# Diffusion-limited clearing depth of a polymer-lined via

**Student:** A via has a thin polymer liner on its wall, and the reagent destroys that polymer on contact. Why should clearing take any time? The liner is just as thin at the bottom as at the top.

**Lecturer:** The reagent that clears the wall at a given depth must first diffuse there from the mouth, and that path lengthens as clearing proceeds. We will show that the depth cleared in a time $t$ is

$$z_0=\sqrt{\frac{aDCt}{wN}} .$$

Here $a$ is the radius of the via, $w$ the thickness of the liner, $D$ the diffusion coefficient of the reagent, $C$ its molar concentration at the mouth, and $N$ the number of moles of reagent consumed per unit volume of polymer.

## Premises

**Student:** On what assumptions?

**Lecturer:** On six. The depth $x$ is measured downward from the mouth, and axial fluxes count as positive downward.

1. **Geometry.** The via is a circular cylinder of depth $L$ with a closed bottom. Its bare wall, of radius $a$, and its bottom are inert. The side wall carries a uniform liner with $w\ll a$, so we take the liquid cross-section as $\pi a^2$ and the liner volume per unit depth as $2\pi aw$.
2. **Chemistry.** A single reagent removes the liner, with constant $N$. The products dissolve and affect neither the reaction nor the transport.
3. **Transport.** The liquid is at rest, and the reagent obeys Fick's law with constant $D$. The liner at each depth responds to the mean concentration over the cross-section there. We apply this description to axial lengths much greater than $a$.
4. **Start and supply.** At $t=0$ the via is full of liquid that contains no reagent. From then on the mouth is held at the concentration $C$.
5. **Instantaneous reaction.** Reagent and liner cannot coexist at the same depth.
6. **Quasi-steady diffusion.** The accumulation of dissolved reagent inside the via is left out of the reagent balance.

After deriving the result we will relax the thin liner, the quasi-steady diffusion and the instantaneous reaction, one at a time, and calculate what each changes.

## The reagent balance

**Student:** The reaction happens on the wall, while diffusion happens in the volume. How can one equation in $x$ hold both?

**Lecturer:** By averaging over the cross-section. Let $u(r,x,t)$ be the local concentration at distance $r$ from the axis. Fick's law and conservation of reagent give, with axial symmetry,

$$\frac{\partial u}{\partial t}=D\left[\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial u}{\partial r}\right)+\frac{\partial^2u}{\partial x^2}\right].$$

Define the mean concentration $c(x,t)=(2/a^2)\int_0^a u\,r\,dr$. Multiply the equation by $2r/a^2$ and integrate from the axis to the wall. The radial term is a total derivative that contributes nothing at $r=0$, so

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2}-\frac{2j}{a},\qquad j=-D\left.\frac{\partial u}{\partial r}\right|_{r=a}.$$

The quantity $j$ is the flux of reagent into the wall. Now let $\theta(x,t)$ be the fraction of the liner that has been removed at depth $x$. A unit area of wall starts with a polymer volume $w$, which takes $wN$ moles to remove. Hence $j=wN\,\partial\theta/\partial t$, and

$$\frac{\partial c}{\partial t}+B\frac{\partial\theta}{\partial t}=D\frac{\partial^2c}{\partial x^2},\qquad B=\frac{2wN}{a}. \tag{1}$$

The conditions are $c=C$ at the mouth, $\partial c/\partial x=0$ at the closed bottom, and $c=\theta=0$ inside the via at $t=0$.

**Student:** What does $B$ mean? It has the units of a concentration, but nothing in the liquid has that concentration.

**Lecturer:** It is the demand of the wall per unit volume of via. A slice of length $dx$ has liquid volume $\pi a^2dx$, and its liner needs $2\pi awN\,dx$ moles. The ratio of the two is $B$. The parameters $a$, $w$ and $N$ enter equation (1) through this single combination.

## The moving front

**Student:** You speak of a cleared depth. Why doesn't the liner thin gradually along its whole length?

**Lecturer:** Premise 5 makes $c=0$ wherever some liner remains. Within such a stretch there is no gradient and therefore no flux, so no reagent crosses it to attack the liner farther down. The via thus divides at a front $x=z(t)$. Above the front $\theta=1$, and below it $\theta=0$ and $c=0$. The concentration is continuous at the front, since a jump would drive an infinite flux. In the cleared part, where $\theta$ no longer changes, equation (1) becomes

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2},\qquad c(0,t)=C,\qquad c(z,t)=0. \tag{2}$$

**Student:** If the concentration is zero at the front, what drives the reaction there?

**Lecturer:** The gradient just above it. In a time $dt$ diffusion delivers $-\pi a^2D\,(\partial c/\partial x)\,dt$ moles to the front. These remove a ring of liner of length $dz$, which takes $2\pi awN\,dz$ moles. The liquid that the front sweeps over is at zero concentration and takes no share. Equating the two amounts and dividing by $\pi a^2dt$ gives

$$B\frac{dz}{dt}=-D\left.\frac{\partial c}{\partial x}\right|_{x=z^-}. \tag{3}$$

Now use premise 6 to drop $\partial c/\partial t$ from equation (2). The second derivative of $c$ vanishes, so the profile is the straight line through the two boundary values:

$$c=C\left(1-\frac xz\right).$$

Its slope is $-C/z$, and equation (3) becomes

$$B\frac{dz}{dt}=\frac{DC}{z}.$$

Multiply by $z$ and integrate from $z=0$ at $t=0$ to get $Bz^2/2=DCt$. We call this solution $z_0$. Inserting $B=2wN/a$,

$$\boxed{\,z_0=\sqrt{\frac{2DCt}{B}}=\sqrt{\frac{aDCt}{wN}}\,} \tag{4}$$

The front reaches the bottom when $z_0=L$, at the time

$$t_D=\frac{BL^2}{2DC}=\frac{wNL^2}{aDC}. \tag{5}$$

Twice the depth therefore takes four times as long. At equal depth and liner thickness, a via of half the radius takes twice as long: its cross-section for supply falls to a quarter, while its demand falls to a half.

**Student:** Your front has infinite speed at $t=0$.

**Lecturer:** The speed is $z_0/2t$, which does diverge there. But premise 3 confines the description to depths much greater than $a$. Equation (4) gives $z_0=a$ at the time $awN/DC$, so we use the result for $t\gg awN/DC$.

## A liner of finite thickness

**Student:** I distrust the numerical factor. For a via plugged solid with polymer the same argument gives $z^2=2DCt/N$. Setting $w=a$ in equation (4) gives half of that.

**Lecturer:** Setting $w=a$ violates premise 1, so we must restore the full area of the ring. It is

$$\pi a^2-\pi(a-w)^2=2\pi aw\left(1-\frac{w}{2a}\right).$$

With an instantaneous reaction the reagent is confined to the cleared part, whose cross-section is $\pi a^2$ whatever the value of $w$. The supply is unchanged, and $B$ in equation (3) is multiplied by $1-w/2a$. The same integration gives

$$z=\frac{z_0}{\sqrt{1-w/2a}}. \tag{6}$$

At $w=a$ this is your plug result, $z^2=2DCt/N$. For a thin liner, expansion of the square root shows that the depth exceeds $z_0$ by the fraction $w/4a$, to first order. The factor 2 is absent from equation (4) because the 2 from integrating $z\,dz$ cancels the 2 in the perimeter $2\pi a$.

## How dilute is dilute?

**Student:** Then I object to premise 6. You dropped a time derivative in a problem whose whole point is that things change with time. Is $C\ll N$ enough to justify that?

**Lecturer:** It is not. Compare the reagent dissolved in the cleared part with the reagent already consumed. With the linear profile the first is $\pi a^2Cz/2$, and the second is $\pi a^2Bz$. Their ratio is $S/2$, where

$$S=\frac CB=\frac{aC}{2wN}$$

is the Stefan number of the problem. It exceeds $C/N$ by the factor $a/2w$, which is large for a thin liner.

**Student:** That estimate uses the very profile I am questioning.

**Lecturer:** Then we solve equations (2) and (3) with the time derivative kept. Try $c=f(\eta)$ with $\eta=x/(2\sqrt{Dt})$. Since $\partial\eta/\partial t=-\eta/2t$ and $\partial\eta/\partial x=1/(2\sqrt{Dt})$, the diffusion equation reduces to

$$f''+2\eta f'=0 .$$

Hence $f'$ is proportional to $e^{-\eta^2}$, and $f$ is a constant plus a multiple of the error function, $\operatorname{erf}\eta=(2/\sqrt\pi)\int_0^\eta e^{-s^2}ds$. The concentration vanishes at a fixed value of $\eta$, which we call $\beta$. The two boundary values then give

$$c=C\left(1-\frac{\operatorname{erf}\eta}{\operatorname{erf}\beta}\right),\qquad z=2\beta\sqrt{Dt}. \tag{7}$$

The left side of equation (3) is now $B\beta\sqrt{D/t}$. The right side is $C\sqrt{D/t}\;e^{-\beta^2}/(\sqrt\pi\operatorname{erf}\beta)$. The time cancels, leaving

$$\sqrt\pi\,\beta\,e^{\beta^2}\operatorname{erf}\beta=S. \tag{8}$$

The left side rises steadily from zero to infinity, so each $S$ has one root $\beta$. The square-root dependence on time therefore holds at any concentration within the other premises.

For the coefficient, expand the left side of equation (8):

$$2\beta^2+\tfrac43\beta^4+\dots=S,\qquad\text{so}\qquad 2\beta^2=S-\tfrac13S^2+\dots$$

Equation (4) can be written $z_0^2=2SDt$. Dividing $z^2=4\beta^2Dt$ by it gives

$$\frac{z^2}{z_0^2}=\frac{2\beta^2}{S}=1-\frac S3+O(S^2).$$

The quasi-steady result is thus the limit $S\to0$, and the condition on the concentration is $C\ll 2wN/a$.

**Student:** A first term in a series is not a bound. How wrong can equation (4) be at a given $S$?

**Lecturer:** To get a bound, define the exposure at each depth as the time integral of the concentration:

$$E(x,t)=\int_0^t c(x,t')\,dt' .$$

Integrate the balance (1) over time, starting from $c=\theta=0$:

$$D\frac{\partial^2E}{\partial x^2}=c+B\theta,\qquad E(0,t)=Ct,\qquad \left.\frac{\partial E}{\partial x}\right|_{x=L}=0. \tag{9}$$

This says that the net amount of reagent that has entered a slice is either still dissolved there or has been consumed. It uses neither premise 5 nor premise 6.

Multiply equation (9) by $x$ and integrate over the cleared part, where $\theta=1$. Integration by parts gives

$$\int_0^z x\frac{\partial^2E}{\partial x^2}\,dx=\left[x\frac{\partial E}{\partial x}-E\right]_{x=z}+Ct ,$$

and the right side of equation (9) contributes $\int_0^z xc\,dx+Bz^2/2$. Rearranged,

$$DCt=\frac{Bz^2}{2}+\int_0^z xc\,dx+D\left[E-x\frac{\partial E}{\partial x}\right]_{x=z}. \tag{10}$$

With an instantaneous reaction no reagent has been below the front, so $E=0$ there. Equation (9) makes the second derivative of $E$ bounded, so $E$ and its slope are continuous, and both vanish at the front. The bracket in equation (10) is therefore zero.

**Student:** You still have an unknown integral of $c$.

**Lecturer:** We can bracket it. The error function is concave for positive argument, so the profile (7) is convex and lies below the straight line joining its ends. Thus $0\le c\le C(1-x/z)$, and

$$0\le\int_0^z xc\,dx\le C\left(\frac{z^2}{2}-\frac{z^2}{3}\right)=\frac{Cz^2}{6}.$$

Put this into equation (10), write $DCt=Bz_0^2/2$, and divide by $B/2$. The result is $z^2\le z_0^2\le z^2(1+S/3)$, or

$$\frac{z_0}{\sqrt{1+S/3}}\le z\le z_0. \tag{11}$$

This holds for every $S$ until the front reaches the bottom. Equation (4) is an upper bound on the depth, and its relative excess is at most $\sqrt{1+S/3}-1$.

## How fast is instantaneous?

**Student:** That leaves premise 5. Suppose the reaction has a finite rate. What must it be fast compared with?

**Lecturer:** Keep the other five premises and replace premise 5 by a first-order law. While liner remains at a depth, the wall there takes up the flux $j=kc$, where the rate constant $k$ has the units of a speed. Then $wN\,\partial\theta/\partial t=kc$, and integration over time gives

$$\theta=\min\left(1,\frac{E}{E_c}\right),\qquad E_c=\frac{wN}{k}.$$

A given depth is clear once its exposure reaches $E_c$. At the mouth $E=Ct$, so the first bare wall appears at

$$t_R=\frac{wN}{kC}.$$

By equation (9) the slope of $E$ increases with depth and ends at zero at the bottom. The slope is therefore nowhere positive, and the exposure does not increase with depth. For $t>t_R$ the cleared wall is again a single stretch from the mouth to a depth $z$, with a partly thinned liner below it.

**Student:** So now the reagent leaks past the front.

**Lecturer:** It does, and equation (9) says how far. Premise 6 removes the term $c$ from its right side. Below the front $\theta=E/E_c$, so

$$\frac{\partial^2E}{\partial x^2}=\frac{E}{\ell^2},\qquad \ell=\sqrt{\frac{DE_c}{B}}=\sqrt{\frac{aD}{2k}}. \tag{12}$$

The length $\ell$ sets the extent of the reaction zone. The solution with $E=E_c$ at the front and zero slope at the bottom is

$$E=E_c\,\frac{\cosh[(L-x)/\ell]}{\cosh[(L-z)/\ell]} .$$

Its slope at the front is $-(E_c/\ell)\,T$, where $T=\tanh[(L-z)/\ell]$. Since $DE_c=B\ell^2$, the last term of equation (10) equals $B(\ell^2+z\ell T)$. The integral of $xc$ in that equation came from the term we have just removed, so it drops out too. Dividing by $B/2$ gives

$$z_0^2=z^2+2z\ell\tanh\frac{L-z}{\ell}+2\ell^2, \tag{13}$$

where $z_0$ still stands for the expression (4). The derivative of the right side with respect to $z$ is $2T(\ell+zT)$, which is positive for $z<L$. Equation (13) therefore fixes one depth for each time between $t_R$ and complete clearing.

Because $0\le T<1$, it also gives

$$0<\frac{z_0^2-z^2}{z^2}\le\frac{2\ell}{z}+\frac{2\ell^2}{z^2}.$$

That answers your question. Equation (4) is recovered when $\ell\ll z$, which means $k\gg aD/2z^2$. Premise 3 asks that $\ell$, as an axial length, be much greater than $a$, and the ordering $a\ll\ell\ll z$ meets both demands.

**Student:** And when is the whole via clean?

**Lecturer:** Set $z=L$ in equation (13). The hyperbolic tangent vanishes, leaving $z_0^2=L^2+2\ell^2$. Multiplying by $B/2DC$ turns this into the clearing time

$$t_c=\frac{wNL^2}{aDC}+\frac{wN}{kC}=t_D+t_R,\qquad \frac{t_R}{t_D}=\frac{2\ell^2}{L^2}=\frac{aD}{kL^2}. \tag{14}$$

The diffusion time and the reaction time add.

**Student:** Couldn't I escape the diffusion limit by raising the concentration?

**Lecturer:** Not within these premises. Both times are proportional to $1/C$, so a stronger solution shortens them in the same proportion. Their ratio contains neither $C$ nor $w$ nor $N$.

We can now collect the range of equation (4). It holds for still liquid, an inert wall, soluble products and a fixed mouth concentration, with

$$w\ll a,\qquad C\ll\frac{2wN}{a},\qquad a\ll z\le L,\qquad \sqrt{\frac{aD}{2k}}\ll z .$$

## A fluoride clean of an oxyfluoride residue

**Student:** What does this give for dilute fluoride attacking a silicon oxyfluoride residue?

**Lecturer:** We treat it as a model system, so the results belong to the model. Assume that the residue is a polymer of composition $\mathrm{SiOF_2}$, that the reagent diffuses as the single species HF, and that the wall beneath is inert. Assume also that the residue dissolves by

$$\mathrm{SiOF_2+4\,HF\rightarrow H_2SiF_6+H_2O}.$$

With an assumed density of formula units $n$ = 2.5 × 10⁴ mol/m³, the demand is $N=4n$ = 1.00 × 10⁵ mol/m³. Take an assumed diffusion coefficient $D$ = 10⁻⁹ m²/s.

Let the via have radius $a$ = 25 nm and depth $L$ = 5 µm, with a liner of thickness $w$ = 2 nm. Hold the mouth at $C$ = 20 mol/m³. Then $B$ = 16000 mol/m³ and $S$ = 0.00125. Clearing the liner consumes the reagent contained in $1/S$ = 800 via volumes of the solution at the mouth.

After $t$ = 4 s, equation (4) gives a cleared depth of

$z_0$ = 3.16 µm,

which is 126 times the radius. By equation (5) the front reaches the bottom at $t_D$ = 10 s.

**Student:** And how far do my three objections move those numbers?

**Lecturer:** Take them separately. By equation (11), keeping the dissolved reagent in the balance lowers the depth by at most 0.021 %. By equation (6), using the full area of the ring raises it by 2.1 %.

For the finite rate, take an assumed $k$ = 10⁻⁴ m/s. Equation (12) gives $\ell$ = 0.354 µm, or 14.1 radii. Solving equation (13) at the same 4 s gives a cleared depth of 2.79 µm, which is 12 % short of $z_0$. This is the largest of the three changes.

The time for complete clearing changes by a smaller fraction, because the term of equation (13) that is linear in $\ell$ vanishes when the front reaches the bottom. The reaction time is $t_R$ = 0.100 s, or 1.0 % of $t_D$, and by equation (14) the model via is clean after $t_c$ = 10.1 s.

A finite reaction rate delays the front most at intermediate depths, and the delay shrinks back to $t_R$, its value at the mouth, as the front reaches the bottom. The plot shows the time needed to clear to a depth $z$ in the model via, with $a$ = 25 nm, $L$ = 5 µm, $w$ = 2 nm and $C$ = 20 mol/m³. The parabola of equation (4) lies below both curves from equation (13), one for the assumed $k$ = 10⁻⁴ m/s and one for a slower reaction with $k$ = 1 × 10⁻⁵ m/s.

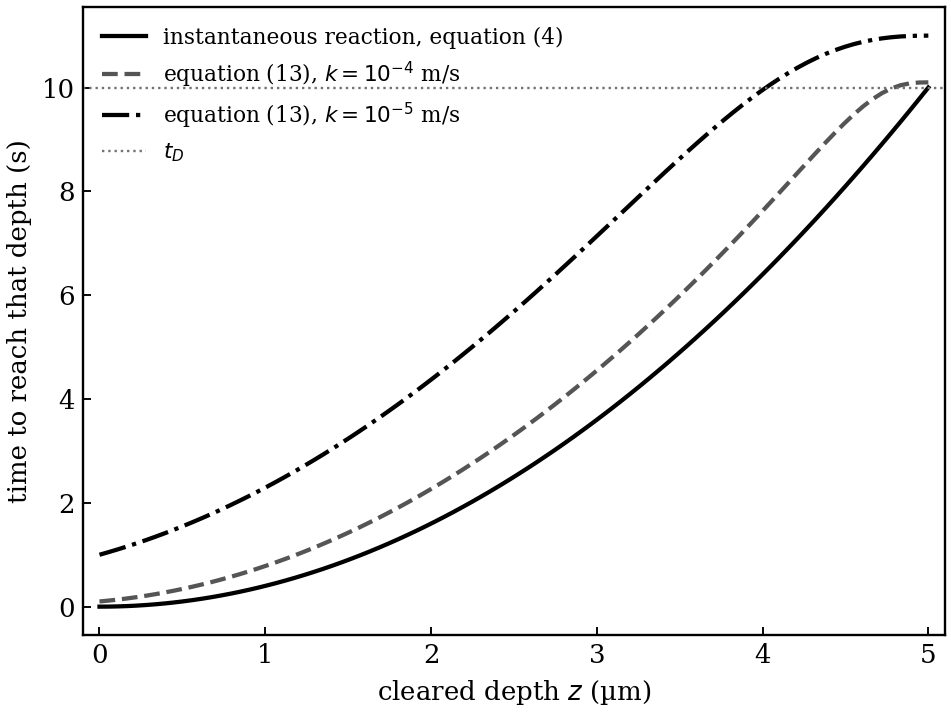

